\section*{Translational and rotational sum rules for forces}

The forces on the nuclei are derivatives of one energy function. The behaviour of that function under a rigid shift or rotation fixes the sum of the forces and the sum of their moments. We derive both sums for a finite system in a uniform electric field, find what remains of them in a periodic cell, and turn them into a lower bound on the error of computed forces.

\subsection*{Premises and conventions}

We use SI units, with $e>0$ the elementary charge. A finite system has $N$ point nuclei of charge $Z_Ie$ at distinct positions $\mathbf R_I$, written collectively as $R$, and $N_e$ electrons of mass $m_e$ at positions $\mathbf r_i$. Greek indexes label Cartesian components. The energy is $E$, and the electric field is $\boldsymbol{\mathcal E}$.

\textbf{Premise 1: Hamiltonian.} The nuclei are clamped, the electrons are nonrelativistic, and there is no magnetic field. The applied electric field is static and uniform, and its potential is zero at the origin. Then
\begin{equation}
H(R,\boldsymbol{\mathcal E})=-\frac{1}{2}\sum_i\frac{\hbar^2}{m_e}\nabla_i^2+V-\boldsymbol{\mathcal E}\cdot\hat{\boldsymbol\mu},
\label{eq:H}
\end{equation}
with the Coulomb energy
\begin{equation}
V=\frac{e^2}{4\pi\varepsilon_0}\left[\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}-\sum_{i,I}\frac{Z_I}{|\mathbf r_i-\mathbf R_I|}+\sum_{I<J}\frac{Z_IZ_J}{|\mathbf R_I-\mathbf R_J|}\right].
\end{equation}
The dipole operator and the total charge are
\begin{equation}
\hat{\boldsymbol\mu}=e\sum_I Z_I\mathbf R_I-e\sum_i\mathbf r_i,
\qquad
Q=e\Big(\sum_I Z_I-N_e\Big).
\label{eq:dipole}
\end{equation}

\textbf{Premise 2: variational energy.} The energy is the minimum over a set $S(R)$ of normalised, antisymmetric trial wavefunctions,
\begin{equation}
E(R,\boldsymbol{\mathcal E})=\min_{\Psi\in S(R)}\langle\Psi|H(R,\boldsymbol{\mathcal E})|\Psi\rangle .
\label{eq:E}
\end{equation}
The set does not depend on the field, and the minimum is attained. The field term falls without bound as an electron moves away against the field, so at nonzero field this premise requires a restricted set.

\textbf{Premise 3: the trial set moves with the nuclei.} If the nuclei are shifted or rotated rigidly, the trial set of the new geometry consists of the shifted or rotated functions of the old set. Slater determinants built from a finite basis of nucleus-centred Gaussians meet this premise when each shell of angular momentum $l$ contains all $2l+1$ spherical harmonics. A shift carries each function along with its centre, and a rotation also mixes the members of a shell among themselves.

\textbf{Premise 4: smoothness.} The energy is differentiable in the positions and the field at the point considered.

The force on nucleus $I$ and the total torque about the origin are defined by
\begin{equation}
\mathbf F_I=-\frac{\partial E}{\partial\mathbf R_I},
\qquad
\mathbf T=\sum_I\mathbf R_I\times\mathbf F_I .
\label{eq:F}
\end{equation}
The derivative acts on the minimised energy. It therefore includes the effect of moving the basis functions, known as the Pulay contribution.

We also need the derivative with respect to the field. Let $\Psi$ be the minimiser at the field $\boldsymbol{\mathcal E}$, and let $\boldsymbol\mu=\langle\Psi|\hat{\boldsymbol\mu}|\Psi\rangle$ be its dipole moment. By Premise 2, $\Psi$ is still an allowed trial function at the field $\boldsymbol{\mathcal E}+\boldsymbol\delta$, so
\begin{equation}
E(R,\boldsymbol{\mathcal E}+\boldsymbol\delta)+\boldsymbol\delta\cdot\boldsymbol\mu\le E(R,\boldsymbol{\mathcal E}).
\end{equation}
Equality holds at $\boldsymbol\delta=\mathbf 0$. The left side has a maximum there, its gradient vanishes by Premise 4, and
\begin{equation}
\frac{\partial E}{\partial\boldsymbol{\mathcal E}}=-\boldsymbol\mu .
\label{eq:mu}
\end{equation}

\subsection*{The translational rule}

Shift every nucleus by the same vector $\mathbf t$, and call the new geometry $R+\mathbf t$. To each $\Psi$ in $S(R)$ assign the shifted function
\begin{equation}
\Psi_{\mathbf t}(\mathbf r_1,\dots,\mathbf r_{N_e})=\Psi(\mathbf r_1-\mathbf t,\dots,\mathbf r_{N_e}-\mathbf t),
\end{equation}
with the spin variables left as they are. In the expectation value of $H(R+\mathbf t,\boldsymbol{\mathcal E})$, change the integration variables to $\mathbf r_i'=\mathbf r_i-\mathbf t$. The volume element and the Laplacians keep their form. So does $V$, because $\mathbf t$ cancels from every difference of positions. By Eq.~\eqref{eq:dipole}, the dipole operator gains $e\sum_I Z_I\mathbf t-eN_e\mathbf t=Q\mathbf t$. Hence
\begin{equation}
\langle\Psi_{\mathbf t}|H(R+\mathbf t,\boldsymbol{\mathcal E})|\Psi_{\mathbf t}\rangle
=\langle\Psi|H(R,\boldsymbol{\mathcal E})|\Psi\rangle-Q\,\boldsymbol{\mathcal E}\cdot\mathbf t .
\end{equation}
The last term is the same for every trial function. By Premise 3, $\Psi_{\mathbf t}$ runs through all of $S(R+\mathbf t)$ as $\Psi$ runs through $S(R)$. Taking the minimum on both sides gives
\begin{equation}
E(R+\mathbf t,\boldsymbol{\mathcal E})=E(R,\boldsymbol{\mathcal E})-Q\,\boldsymbol{\mathcal E}\cdot\mathbf t .
\label{eq:shift}
\end{equation}
Now differentiate with respect to $\mathbf t$ at $\mathbf t=\mathbf 0$. The chain rule turns the left side into $\sum_I\partial E/\partial\mathbf R_I=-\sum_I\mathbf F_I$, and the right side gives $-Q\boldsymbol{\mathcal E}$. The translational sum rule is therefore
\begin{equation}
\sum_I\mathbf F_I=Q\,\boldsymbol{\mathcal E}.
\label{eq:trans}
\end{equation}
The sum runs over the nuclei, yet $Q$ includes the electrons, because the minimising wavefunction follows the nuclei. The sum vanishes at zero field, and for a neutral system it vanishes in any uniform field. No step required the geometry to be an equilibrium one.

\subsection*{The rotational rule}

Let $O$ be a rotation about the origin, and apply it to the nuclei and to the field together. Assign to $\Psi$ the rotated function
\begin{equation}
\Psi_O(\mathbf r_1,\dots,\mathbf r_{N_e})=\Psi(O^{-1}\mathbf r_1,\dots,O^{-1}\mathbf r_{N_e}),
\end{equation}
and change variables to $\mathbf r_i'=O^{-1}\mathbf r_i$. A rotation preserves volumes, Laplacians and distances, so the kinetic and Coulomb energies are unchanged. The dipole operator becomes $O\hat{\boldsymbol\mu}$, and $(O\boldsymbol{\mathcal E})\cdot(O\hat{\boldsymbol\mu})=\boldsymbol{\mathcal E}\cdot\hat{\boldsymbol\mu}$, so the field term is unchanged too. Minimising with the help of Premise 3 gives
\begin{equation}
E(OR,O\boldsymbol{\mathcal E})=E(R,\boldsymbol{\mathcal E}).
\label{eq:turn}
\end{equation}

Take a right-handed rotation by an angle $\theta$ about a unit vector $\mathbf n$. At $\theta=0$ any vector $\mathbf v$ changes at the rate $\mathbf n\times\mathbf v$. Differentiating Eq.~\eqref{eq:turn} with respect to $\theta$, and inserting Eqs.~\eqref{eq:F} and \eqref{eq:mu}, we obtain
\begin{equation}
-\sum_I\mathbf F_I\cdot(\mathbf n\times\mathbf R_I)-\boldsymbol\mu\cdot(\mathbf n\times\boldsymbol{\mathcal E})=0 .
\end{equation}
A cyclic permutation of each triple product brings this to $\mathbf n\cdot(\mathbf T+\boldsymbol{\mathcal E}\times\boldsymbol\mu)=0$. Since $\mathbf n$ is arbitrary, the bracket vanishes, which is the rotational sum rule
\begin{equation}
\sum_I\mathbf R_I\times\mathbf F_I=\boldsymbol\mu\times\boldsymbol{\mathcal E}.
\label{eq:rot}
\end{equation}
Here $\boldsymbol\mu$ is the dipole moment in the applied field, including its induced part. The torque has no component along the field, and it vanishes at zero field.

The rule holds about any origin. Moving the origin to a point $\mathbf p$ subtracts $\mathbf p\times\sum_I\mathbf F_I$ from the left side. It also replaces $\boldsymbol\mu$ by $\boldsymbol\mu-Q\mathbf p$, which subtracts $\mathbf p\times Q\boldsymbol{\mathcal E}$ from the right side. The two changes are equal by Eq.~\eqref{eq:trans}.

\subsection*{Counting the independent conditions}

Set the field to zero, and measure positions from the unweighted centroid: $\mathbf x_I=\mathbf R_I-N^{-1}\sum_J\mathbf R_J$, so that $\sum_I\mathbf x_I=\mathbf 0$. Call a set of vectors of the form
\begin{equation}
\mathbf v_I=\mathbf t+\mathbf w\times\mathbf x_I
\end{equation}
a rigid pattern, where $\mathbf t$ and $\mathbf w$ are arbitrary. Its scalar product with the forces, taken in $3N$ dimensions, is
\begin{equation}
\sum_I\mathbf v_I\cdot\mathbf F_I=\mathbf t\cdot\sum_I\mathbf F_I+\mathbf w\cdot\sum_I\mathbf x_I\times\mathbf F_I .
\end{equation}
The two sum rules together thus say that the force vector is orthogonal to every rigid pattern. The number of independent conditions equals the dimension of the space of these patterns.

To find that dimension, compute the squared length of a pattern. The cross term drops out because $\sum_I\mathbf x_I=\mathbf 0$, leaving
\begin{equation}
\sum_I|\mathbf v_I|^2=N|\mathbf t|^2+\mathbf w\cdot\mathsf J\mathbf w,
\qquad
\mathsf J=\sum_I\big(|\mathbf x_I|^2\,\mathsf 1-\mathbf x_I\mathbf x_I^{\mathsf T}\big),
\label{eq:norm}
\end{equation}
where $\mathsf 1$ is the unit matrix and $\mathbf w\cdot\mathsf J\mathbf w=\sum_I|\mathbf w\times\mathbf x_I|^2$. A pattern vanishes if and only if $\mathbf t=\mathbf 0$ and $\mathbf w\times\mathbf x_I=\mathbf 0$ for every nucleus. There are three cases.
\begin{itemize}
\item If the nuclei do not lie on one line, $\mathbf w$ must be zero. Then $\mathsf J$ is invertible. The sum rules impose six conditions, so there are $3N-6$ combinations of force components that these rules do not fix.
\item If $N\ge2$ nuclei lie on one line, a vector $\mathbf w$ along that line moves nothing. The sum rules impose five conditions, so there are $3N-5$ combinations of force components that these rules do not fix.
\item For a single nucleus there are three conditions, and the force is zero.
\end{itemize}
In a field the same combinations of force components are fixed, with the values given by Eqs.~\eqref{eq:trans} and \eqref{eq:rot}.

\subsection*{Periodic cells}

\textbf{Premise 5: crystal.} A cell with lattice vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ and volume $\Omega$ contains $N$ nuclei. The cell is neutral and the macroscopic field is zero. The electrons obey periodic boundary conditions on a block of cells, the Coulomb interaction takes its periodic (Ewald) form on that block, and $E$ now denotes the energy per cell. Premises 2 to 4 are kept, with the lattice vectors added to the variables: a rotation turns them, and a shift leaves them unchanged.

The determinants built from all plane waves $\exp(\mathrm i\mathbf q\cdot\mathbf r)$ that fit the block and have $|\mathbf q|$ below a cutoff meet Premise 3. A shift multiplies each wave by a phase, and a rotation of the lattice turns each $\mathbf q$ without changing its length. We take no wave vector to lie on the cutoff sphere, so that a small change of the lattice keeps the same members in the basis.

The periodic interaction depends on a difference of positions, and it is unchanged when that difference and the lattice are rotated together. The two changes of variables used above therefore give
\begin{equation}
E(R+\mathbf t;\{\mathbf a_j\})=E(R;\{\mathbf a_j\}),
\qquad
E(OR;\{O\mathbf a_j\})=E(R;\{\mathbf a_j\}).
\end{equation}
Differentiating the first identity yields
\begin{equation}
\sum_{I\in\text{cell}}\mathbf F_I=\mathbf 0 .
\label{eq:celltrans}
\end{equation}
In the second identity the lattice vectors turn as the field did before. Define $\mathbf D_j=\partial E/\partial\mathbf a_j$ at fixed Cartesian positions $\mathbf R_I$. The derivative with respect to the angle is $-\sum_I\mathbf F_I\cdot(\mathbf n\times\mathbf R_I)+\sum_j\mathbf D_j\cdot(\mathbf n\times\mathbf a_j)=0$, and so
\begin{equation}
\sum_{I\in\text{cell}}\mathbf R_I\times\mathbf F_I=\sum_{j=1}^3\mathbf a_j\times\mathbf D_j .
\label{eq:cellrot}
\end{equation}

The right side cannot be dropped. Replacing $\mathbf R_I$ by its image $\mathbf R_I+\mathbf a_j$ describes the same crystal with the same forces, but it changes the torque by $\mathbf a_j\times\mathbf F_I$. If the torque vanished for every choice of images, each force would be parallel to three independent vectors, and hence zero. Of the two rules, only the translational one carries over as a condition on the forces alone. It leaves $3N-3$ components free.

Equation~\eqref{eq:cellrot} is instead a condition on the stress. Deform all positions and lattice vectors by $v_\alpha\to v_\alpha+\sum_\beta\epsilon_{\alpha\beta}v_\beta$, and define $\sigma_{\alpha\beta}=\Omega^{-1}\partial E/\partial\epsilon_{\alpha\beta}$ at zero deformation. The chain rule gives
\begin{equation}
\Omega\,\sigma_{\alpha\beta}=-\sum_I F_{I\alpha}R_{I\beta}+\sum_j D_{j\alpha}a_{j\beta}.
\end{equation}
Thus $\Omega(\sigma_{yx}-\sigma_{xy})$ is the $z$ component of $\sum_j\mathbf a_j\times\mathbf D_j-\mathbf T$, which is zero. The other two components follow by cyclic permutation, so the stress tensor is symmetric.

\subsection*{Testing and correcting computed forces}

Let $\tilde{\mathbf F}_I$ be computed approximations to the forces $\mathbf F_I$ of a finite, noncollinear system at zero field. Their residuals are
\begin{equation}
\mathbf f=\sum_I\tilde{\mathbf F}_I,
\qquad
\boldsymbol\tau=\sum_I\mathbf x_I\times\tilde{\mathbf F}_I .
\end{equation}
A rigid pattern has the sum $N\mathbf t$ and the moment $\sum_I\mathbf x_I\times(\mathbf w\times\mathbf x_I)=\mathsf J\mathbf w$. Subtracting the pattern with $\mathbf t=\mathbf f/N$ and $\mathbf w=\mathsf J^{-1}\boldsymbol\tau$ therefore removes both residuals:
\begin{equation}
\mathbf F_I'=\tilde{\mathbf F}_I-\frac{\mathbf f}{N}-(\mathsf J^{-1}\boldsymbol\tau)\times\mathbf x_I .
\label{eq:project}
\end{equation}
The remaining error $\mathbf F_I'-\mathbf F_I$ obeys both sum rules, so it is orthogonal to the subtracted pattern. The theorem of Pythagoras and Eq.~\eqref{eq:norm} then give
\begin{equation}
\sum_I|\tilde{\mathbf F}_I-\mathbf F_I|^2=\sum_I|\mathbf F_I'-\mathbf F_I|^2+\frac{|\mathbf f|^2}{N}+\boldsymbol\tau\cdot\mathsf J^{-1}\boldsymbol\tau .
\label{eq:error}
\end{equation}
All three terms on the right are nonnegative. The correction cannot increase the total squared error, and the last two terms are a lower bound on that error which needs no knowledge of the $\mathbf F_I$. The residuals say nothing about the first term. For a periodic cell the same argument applies with pure shifts as the patterns, so the terms containing $\boldsymbol\tau$ are omitted from Eqs.~\eqref{eq:project} and \eqref{eq:error}.

\subsection*{Numerical illustration: a two-atom silicon cell}

Take the diamond structure with an assumed cubic lattice constant $a=5.4$~\AA, and write $b=a/4$. The primitive vectors and the positions are
\begin{equation}
\begin{gathered}
\mathbf a_1=2b\,(0,1,1),\qquad\mathbf a_2=2b\,(1,0,1),\qquad\mathbf a_3=2b\,(1,1,0),\\
\mathbf R_1=\mathbf 0,\qquad\mathbf R_2=b\,(1,1,1)+\mathbf u ,
\end{gathered}
\end{equation}
where $\mathbf u$ is a displacement from the ideal site. Equation~\eqref{eq:celltrans} requires $\mathbf F_1=-\mathbf F_2$, which leaves three of the six components free.

As an assumed model for the energy, let each of the four bonds be a spring of stiffness $\kappa$ and rest length $\ell=\sqrt3\,b$. With $\mathbf a_0=\mathbf 0$,
\begin{equation}
E=\frac{\kappa}{2}\sum_{j=0}^3\big(|\mathbf d_j|-\ell\big)^2,
\qquad
\mathbf d_j=\mathbf R_2-\mathbf R_1-\mathbf a_j .
\end{equation}
This energy is a function of bond lengths, so it has both invariances of the periodic cell. The forces and torques below are those of this model. Differentiation gives
\begin{equation}
\mathbf F_1=-\mathbf F_2=\sum_{j=0}^3c_j\mathbf d_j,
\qquad
\mathbf D_j=-c_j\mathbf d_j,
\qquad
c_j=\kappa\Big(1-\frac{\ell}{|\mathbf d_j|}\Big).
\end{equation}

We fix $\kappa$ from the optical vibration. At $\mathbf u=\mathbf 0$ the bonds point along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, and their unit vectors satisfy $\sum_j\hat{\mathbf d}_j\hat{\mathbf d}_j^{\mathsf T}=\tfrac{4}{3}\mathsf 1$. To second order in $\mathbf u$, the energy is $\tfrac{1}{2}\kappa\sum_j(\hat{\mathbf d}_j\cdot\mathbf u)^2=\tfrac{2}{3}\kappa|\mathbf u|^2$. For atoms of mass $M$, subtracting the two equations of motion gives $M\ddot{\mathbf u}=-\tfrac{8}{3}\kappa\mathbf u$. The angular frequency thus obeys $\omega^2=\tfrac{8}{3}\kappa/M$, and
\begin{equation}
\kappa=\tfrac{3}{8}M\omega^2,
\qquad
\omega=2\pi c\,\tilde\nu ,
\end{equation}
where $c$ is the speed of light and $\tilde\nu$ the wavenumber. We set $\tilde\nu$ equal to the compiled transverse optical value for silicon, $517$~cm$^{-1}$ (Ioffe Institute). With $M=28.085$~amu this gives $\kappa=10.35$~eV/\AA$^2$.

Now displace atom 2 by $\mathbf u=(u,0,0)$ with $u=0.05$~\AA. Bonds 0 and 1 have the length $\ell_+$, and bonds 2 and 3 have the length $\ell_-$, where
\begin{equation}
\ell_\pm=\sqrt{(b\pm u)^2+2b^2},
\qquad
c_\pm=\kappa\,(1-\ell/\ell_\pm).
\end{equation}
The coefficients are $c_+=0.1278$~eV/\AA$^2$ and $c_-=-0.1278$~eV/\AA$^2$. The $y$ and $z$ components of the force cancel within each pair of bonds, leaving
\begin{equation}
F_{2x}=-F_{1x}=-2\big[(b+u)\,c_+-(b-u)\,c_-\big]=-0.6899\ \text{eV/\AA}.
\end{equation}
The forces sum to zero, but their torque does not:
\begin{equation}
\mathbf T=\mathbf R_2\times\mathbf F_2=-bF_{2x}\,(0,-1,1)=0.931\,(0,-1,1)\ \text{eV}.
\end{equation}
For the lattice term, $\mathbf d_j=\mathbf R_2-\mathbf a_j$ gives $\mathbf a_j\times\mathbf D_j=-c_j\,\mathbf a_j\times\mathbf R_2$, and so
\begin{equation}
\begin{aligned}
\sum_{j=1}^3\mathbf a_j\times\mathbf D_j&=-\big[c_+\mathbf a_1+c_-(\mathbf a_2+\mathbf a_3)\big]\times\mathbf R_2\\
&=2b\big[(c_++c_-)(b+u)-2b\,c_-\big]\,(0,-1,1)\\
&=0.931\,(0,-1,1)\ \text{eV}.
\end{aligned}
\end{equation}
This equals the torque, as Eq.~\eqref{eq:cellrot} requires. The torque in this cell is part of the correct result, and removing it would alter correct forces.

Finally, represent the error of an integration grid fixed in space by the additional energy
\begin{equation}
\Delta E=A\sum_{I=1}^2\Big[1-\cos\frac{2\pi R_{Ix}}{h}\Big],
\end{equation}
with an assumed amplitude $A=1$~meV and an assumed spacing $h=a/20$. This term has the periodicity of the lattice, but it changes under a general rigid shift. It adds $-(2\pi A/h)\sin(2\pi R_{Ix}/h)$ to the $x$ component of each force. The addition is zero for atom 1, which sits at the origin. Since $b=5h$, the addition for atom 2, and with it the residual, is
\begin{equation}
f_x=-\frac{2\pi A}{h}\sin\frac{2\pi u}{h}=-21.4\ \text{meV/\AA}.
\end{equation}
The periodic form of Eq.~\eqref{eq:project} subtracts $f_x/2$ from each force. The $x$ components, in eV/\AA, are as follows.
\begin{center}
\begin{tabular}{lrrr}
\hline
 & Atom 1 & Atom 2 & Sum\\
\hline
Spring model & $0.6899$ & $-0.6899$ & $0$\\
With grid term & $0.6899$ & $-0.7113$ & $-0.0214$\\
After correction & $0.7006$ & $-0.7006$ & $0$\\
\hline
\end{tabular}
\end{center}
The length of the error vector falls from $|f_x|=21.4$~meV/\AA\ to $|f_x|/\sqrt2=15.1$~meV/\AA, in agreement with Eq.~\eqref{eq:error}. The correction removes half of the squared error in this cell. The other half consists of equal and opposite forces on the two atoms, which satisfy the translational sum rule and are therefore not detected by it.

The plot below follows the force errors, measured from the spring model, as $u$ runs through one grid spacing $h=0.27$~\AA, with $A=1$~meV and atom 1 held at the origin. Before the correction the whole error lies on atom 2 and oscillates with the amplitude $2\pi A/h=23.3$~meV/\AA. At every displacement the correction halves the error on atom 2 and gives the opposite error to atom 1, whose force was exact before.

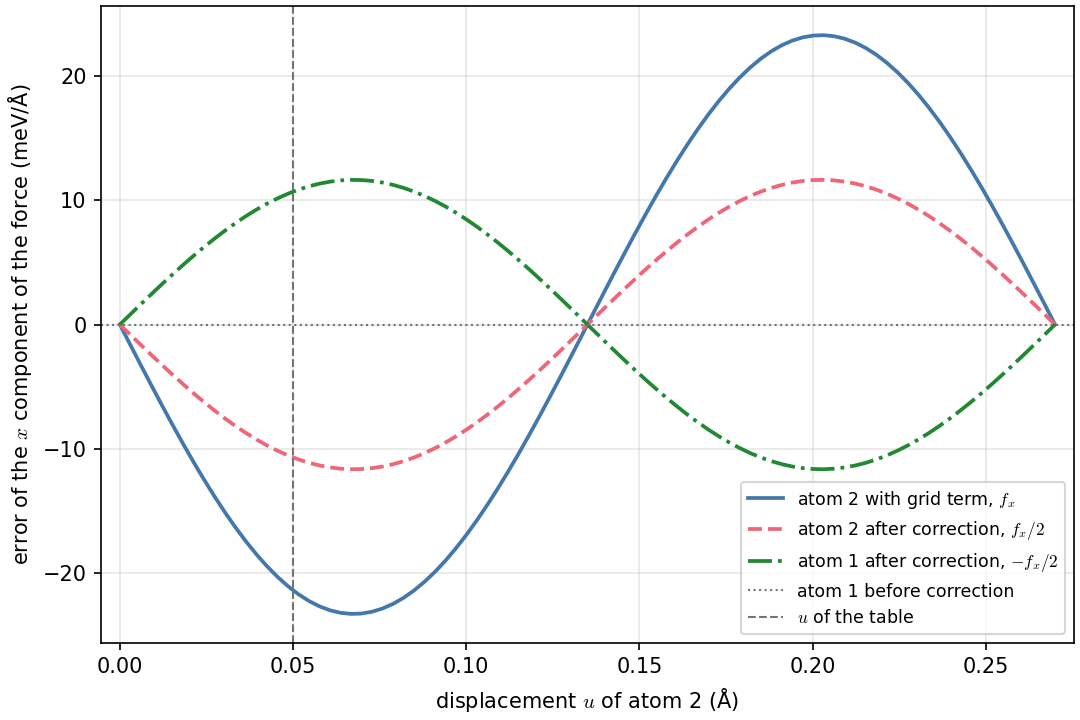

